# Does a high absorption density wash out acid clustering in an EUV resist with $s$ = 1.5 nm?

**Question**

I am modelling acid shot noise in a fluorinated EUV resist. Each absorbed photon starts an electron cascade, and the cascade leaves a random number $k$ of acids around the absorption point. Their Gaussian spread is $s$ = 1.5 nm along each axis. The density $v$ of absorption events is high, so neighbouring cascades overlap.

What is the pair correlation function $g(r)$ of the acids? And if overlap pushes $g$ towards 1, may I then treat the acids as independent points when I estimate the noise in a small volume?

---

**Answer**

Overlap does push $g(r)$ towards 1, since $g-1$ falls as $1/v$. The acids still can't be treated as independent in a count, because the ratio of variance to mean doesn't depend on $v$. The eight problems below derive both statements and then put in your numbers.

**Premises and conventions**

- Absorption events form a homogeneous Poisson process with $v$ events per unit volume, in a region without boundaries.
- Event number $i$ yields $k_i$ acids. The $k_i$ are independent of each other and of all positions, and they share one distribution with $\langle k\rangle>0$ and finite $\langle k^2\rangle$.
- Each acid is displaced from its event independently of the other acids and of $k_i$. The displacement $\mathbf u$ has the density
$$f(\mathbf u)=\frac{1}{(2\pi s^2)^{3/2}}\,e^{-u^2/(2s^2)},$$
so $s$ is the standard deviation along one axis, and $\langle u^2\rangle=3s^2$.
- Acids are points at the places where they are born. They neither diffuse nor exclude one another, and the supply of acid generator doesn't limit them.
- Two acids from the same event are called siblings.
- $\rho$ is the mean acid density. $\rho_2(\mathbf x,\mathbf y)\,d^3x\,d^3y$ is the expected number of ordered pairs of distinct acids with the first in $d^3x$ and the second in $d^3y$. The pair correlation function is $g=\rho_2/\rho^2$, which equals 1 for independent, uniformly placed points.

## Problem 1: the mean density

*Find $\rho$ in terms of $v$ and the distribution of $k$.*

**Solution.** An event at $\mathbf c$ contributes on average $\langle k\rangle f(\mathbf x-\mathbf c)$ to the acid density at $\mathbf x$. The volume element $d^3c$ holds $v\,d^3c$ events on average. Adding up all positions gives
$$\rho=v\langle k\rangle\int f(\mathbf x-\mathbf c)\,d^3c=v\langle k\rangle ,$$
because $f$ integrates to 1. The spread $s$ drops out: moving acids about in a homogeneous system leaves their mean density unchanged.

## Problem 2: the separation of two siblings

*Two acids come from the same event. Find the probability density $q(\mathbf r)$ of the vector $\mathbf r$ from the first to the second.*

**Solution.** Let the first acid have displacement $\mathbf u$. The second must then have displacement $\mathbf u+\mathbf r$, so
$$q(\mathbf r)=\int f(\mathbf u)\,f(\mathbf u+\mathbf r)\,d^3u .$$
Completing the square gives
$$u^2+|\mathbf u+\mathbf r|^2=2\left|\mathbf u+\tfrac12\mathbf r\right|^2+\tfrac12 r^2 .$$
With $\mathbf w=\mathbf u+\mathbf r/2$ the integral becomes
$$q(\mathbf r)=\frac{e^{-r^2/(4s^2)}}{(2\pi s^2)^3}\int e^{-w^2/s^2}\,d^3w=\frac{(\pi s^2)^{3/2}}{(2\pi s^2)^3}\,e^{-r^2/(4s^2)} .$$
The prefactor simplifies, and
$$q(r)=\frac{e^{-r^2/(4s^2)}}{(4\pi s^2)^{3/2}} .$$
This is a Gaussian with variance $2s^2$ along each axis. Both siblings are displaced, and their independent variances add. Inserting $s^2$ in place of $2s^2$ would make the value at $r=0$ too large by a factor $2^{3/2}$.

## Problem 3: pairs from one event

*Find the part of $\rho_2$ that comes from siblings.*

**Solution.** An event with $k$ acids has $k$ choices for the first member of an ordered pair and $k-1$ for the second. It therefore supplies $k(k-1)$ ordered pairs. The number isn't $k^2$, since an acid forms no pair with itself.

For an event at $\mathbf c$, the expected density of sibling pairs at $(\mathbf x,\mathbf y)$ is $\langle k(k-1)\rangle f(\mathbf x-\mathbf c)f(\mathbf y-\mathbf c)$. Integrating over the event positions gives
$$\rho_2^{\text{same}}=v\langle k(k-1)\rangle\int f(\mathbf x-\mathbf c)\,f(\mathbf y-\mathbf c)\,d^3c .$$
The substitution $\mathbf u=\mathbf x-\mathbf c$ turns the integral into that of Problem 2, with $\mathbf r=\mathbf y-\mathbf x$. Hence
$$\rho_2^{\text{same}}=v\langle k(k-1)\rangle\,q(r) .$$
This part is linear in $v$: doubling the number of events doubles the number of sibling pairs.

## Problem 4: pairs from different events

*Find the remaining part of $\rho_2$.*

**Solution.** In a Poisson process the numbers of events in two disjoint volume elements are independent. The expected number of ordered pairs of distinct events in $d^3c$ and $d^3c'$ is therefore $v^2\,d^3c\,d^3c'$. The two acid numbers are independent as well, so their product averages to $\langle k\rangle^2$. This gives
$$\rho_2^{\text{diff}}=v^2\langle k\rangle^2\int f(\mathbf x-\mathbf c)\,d^3c\int f(\mathbf y-\mathbf c')\,d^3c'=v^2\langle k\rangle^2=\rho^2 .$$
Acids from different events are uncorrelated, however strongly their clouds overlap. This part is quadratic in $v$.

## Problem 5: the pair correlation function

*Combine the parts, and evaluate the result for three simple distributions of $k$.*

**Solution.** Each pair of distinct acids is either a sibling pair or a pair from different events, so $\rho_2=\rho_2^{\text{same}}+\rho_2^{\text{diff}}$. Division by $\rho^2=v^2\langle k\rangle^2$ gives
$$\boxed{\,g(r)=1+\frac{\langle k(k-1)\rangle}{v\,\langle k\rangle^2}\;\frac{e^{-r^2/(4s^2)}}{(4\pi s^2)^{3/2}}\,}$$

It helps to define the overlap number
$$M=v\,(4\pi s^2)^{3/2},$$
which is the mean number of events in the volume $(4\pi s^2)^{3/2}$. Then
$$g(0)-1=\frac{1}{M}\,\frac{\langle k(k-1)\rangle}{\langle k\rangle^2} .$$
In what follows, "high $v$" means $M>1$.

The three distributions give:

- **At most one acid per event.** Here $k(k-1)=0$ in every event, and $g(r)=1$. Without siblings there is no clustering.
- **A fixed number $n$ of acids.** The ratio $\langle k(k-1)\rangle/\langle k\rangle^2$ is $1-1/n$, so $g(0)-1=(1-1/n)/M$.
- **A Poisson-distributed $k$.** Here $\langle k(k-1)\rangle=\langle k\rangle^2$, so $g(0)-1=1/M$ for any mean yield.

The excess $g-1$ falls as $1/v$ because sibling pairs grow as $v$ while all other pairs grow as $v^2$. The siblings don't vanish; they are outnumbered.

## Problem 6: how many extra neighbours, and where?

*Find the mean number of neighbours that an acid has in excess of the uniform density $\rho$, and the share of them within a distance $R$.*

**Solution.** Around an acid, the mean density of other acids at distance $r$ is $\rho\,g(r)$. The excess over $\rho$, integrated over all space, is
$$\rho\int (g-1)\,d^3r=v\langle k\rangle\,\frac{\langle k(k-1)\rangle}{v\langle k\rangle^2}\int q\,d^3r=\frac{\langle k(k-1)\rangle}{\langle k\rangle} .$$
The event density has cancelled.

Direct counting leads to the same number. Let $p_k$ be the probability that an event yields $k$ acids. A randomly chosen acid belongs to an event of size $k$ with probability $kp_k/\langle k\rangle$, since large families own more acids. It then has $k-1$ siblings. The mean is $\sum_k (k-1)\,kp_k/\langle k\rangle$, in agreement with the integral.

For the share within $R$, set $t=r/(2s)$ and integrate by parts:
$$P(R)=\int_0^R 4\pi r^2 q(r)\,dr=\frac{4}{\sqrt\pi}\int_0^{R/(2s)}t^2e^{-t^2}\,dt$$
$$P(R)=\operatorname{erf}\!\left(\frac{R}{2s}\right)-\frac{R}{s\sqrt\pi}\,e^{-R^2/(4s^2)} .$$
The radial density $4\pi r^2q(r)$ peaks where $2/r=r/(2s^2)$, which is at $r=2s$. The most probable distance between siblings is thus $2s$, although $g$ itself is largest at $r=0$.

## Problem 7: the noise in a small cube

*Let $N$ be the number of acids in a cube of edge $L$. Find the ratio $F=\operatorname{Var}N/\langle N\rangle$.*

**Solution.** The mean number of ordered pairs in the cube is $\langle N(N-1)\rangle$, the integral of $\rho_2$ with both points inside. Since
$$\operatorname{Var}N=\langle N\rangle+\langle N(N-1)\rangle-\langle N\rangle^2 ,$$
and the uncorrelated part $\rho^2$ integrates to $\langle N\rangle^2$, what remains is
$$\operatorname{Var}N=\langle N\rangle+v\langle k(k-1)\rangle\int\!\!\int q(|\mathbf x-\mathbf y|)\,d^3x\,d^3y .$$
The Gaussian $q$ is a product of three one-dimensional Gaussians, and the cube is a product of three intervals. The double integral is therefore $[L\,B(L)]^3$ with
$$B(L)=\frac1L\int_0^L\!\!\int_0^L\frac{e^{-(x-y)^2/(4s^2)}}{\sqrt{4\pi s^2}}\,dx\,dy .$$
Points with the difference $x-y=\tau$ fill a length $L-|\tau|$, so
$$B(L)=\frac2L\int_0^L(L-\tau)\,\frac{e^{-\tau^2/(4s^2)}}{\sqrt{4\pi s^2}}\,d\tau .$$
The term with $L$ gives an error function, and the term with $\tau$ integrates directly:
$$B(L)=\operatorname{erf}\!\left(\frac{L}{2s}\right)-\frac{2s}{L\sqrt\pi}\left(1-e^{-L^2/(4s^2)}\right).$$
Dividing the variance by $\langle N\rangle=v\langle k\rangle L^3$ gives
$$F(L)=1+\frac{\langle k(k-1)\rangle}{\langle k\rangle}\,B(L)^3 .$$

The two limits are:

- For $L/s\to0$, $B\to0$ and $F\to1$. The chance that an acid in the cube has a sibling there too goes to zero, and the count has the noise ratio of independent points.
- For $L/s\to\infty$, $B\to1$ and $F\to\langle k^2\rangle/\langle k\rangle$. Whole families are counted together.

At fixed $s$, $L$ and distribution of $k$, the ratio $F$ doesn't contain $v$. The function $g-1$ shrinks as $1/v$, but the variance integrates it with the weight $\rho^2$, which grows as $v^2$. After division by $\langle N\rangle$, which grows as $v$, no power of $v$ is left.

## Problem 8: the fluorinated EUV resist

*Take a model fluorinated resist with $s$ = 1.5 nm. The wavelength is 13.5 nm and the local fluence is 100 J/m². The absorption coefficient has the assumed value $\alpha$ = 0.008 nm⁻¹, and $v$ is taken as uniform over the region considered. An event yields 0, 1, 2, 3 or 4 acids with the assumed probabilities 0.10, 0.20, 0.30, 0.25 and 0.15. Find $g(r)$ and the noise in cubes of edge 5 nm, 10 nm and 20 nm.*

The composition enters this model through $\alpha$, $s$ and the acid yields alone. The numbers below belong to the model, not to a particular resist.

**Solution.**

**Event density.** The photon energy is $hc/\lambda$ = 91.8 eV. With the local fluence $D$, the absorbed energy per volume is $\alpha D$, so
$$v=\frac{\alpha D\lambda}{hc} ,$$
which is 0.0544 nm⁻³.

**Acid yield.** The assumed probabilities give $\langle k\rangle$ = 2.15 and $\langle k(k-1)\rangle$ = 3.90. By Problem 1 the acid density is $\rho$ = 0.117 nm⁻³.

**Overlap.** The overlap number is $M$ = 8.17. It exceeds 1, so this is the high-$v$ case defined in Problem 5.

**Pair correlation.** The boxed formula gives $g(0)$ = 1.10. The excess decreases with distance as follows:

| $r$ | $r$ (nm) | $g(r)-1$ |
|---|---|---|
| $0$ | 0 | 0.103 |
| $s$ | 1.5 | 0.0804 |
| $2s$ | 3 | 0.0380 |
| $4s$ | 6 | 0.00189 |

Of all acid pairs at vanishing separation, the share of siblings is $(g-1)/g$, or 9.36 %.

**Neighbours.** An acid has on average 1.81 siblings. By Problem 6, 0.776 of them lie within $R=2s$ on average. The same sphere holds 13.2 acids from other events on average. This is the overlap you describe: the siblings are there, but strangers outnumber them.

**Noise in a cube.** Problem 7 gives the ratio $F$. The relative standard deviation of the count is $\sqrt{F/\langle N\rangle}$, and for independent acids of the same density it would be $\sqrt{1/\langle N\rangle}$.

| $L$ (nm) | $\langle N\rangle$ | $F$ | relative noise (%) | same, independent acids (%) |
|---|---|---|---|---|
| 5 | 14.6 | 1.53 | 32.4 | 26.2 |
| 10 | 117 | 2.04 | 13.2 | 9.25 |
| 20 | 935 | 2.39 | 5.06 | 3.27 |

The ratio $F$ rises from row to row, because a larger cube holds more complete families. Its limit for $L\gg s$ is 2.81. In that limit the siblings account for a share $1-1/F$ of the variance, which is 64.5 % and thus more than half.

The ratio $F$ climbs from close to 1 in the smallest cubes towards its upper limit of 2.81. The curve shows $F(L)$ for $s$ = 1.5 nm and the assumed acid yields, and it is the same for every event density $v$.

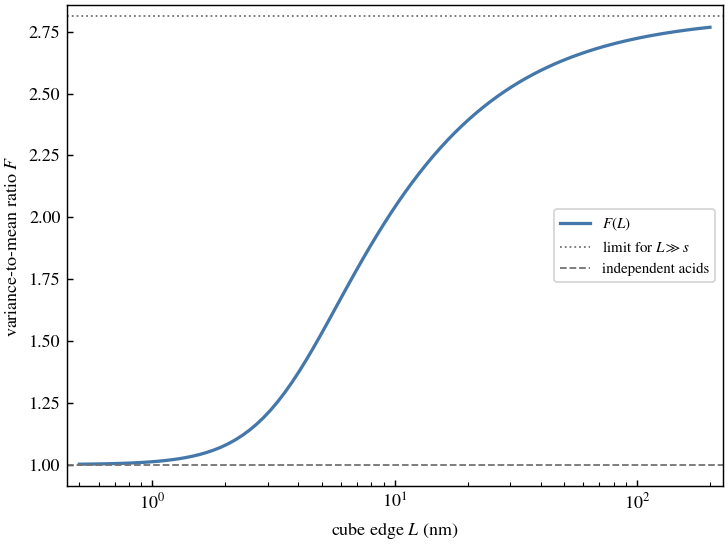

**What more light does.** Double the fluence and keep $\alpha$, $s$ and the yields fixed. Then $v$ doubles, and $g(0)-1$ is halved to 0.0516. Each $F$ in the table stays as it is, while each $\langle N\rangle$ doubles. The relative noise falls by a factor $\sqrt2$, exactly as it would for independent acids, and the factor $\sqrt F$ between the last two columns remains.

So use the boxed $g(r)$ for the correlations, and keep the factor $F(L)$ in the noise estimate. A value of $g$ close to 1 at each distance doesn't permit setting $F=1$: the small excess extends over a volume that holds many acids, and the variance adds it up over all their pairs.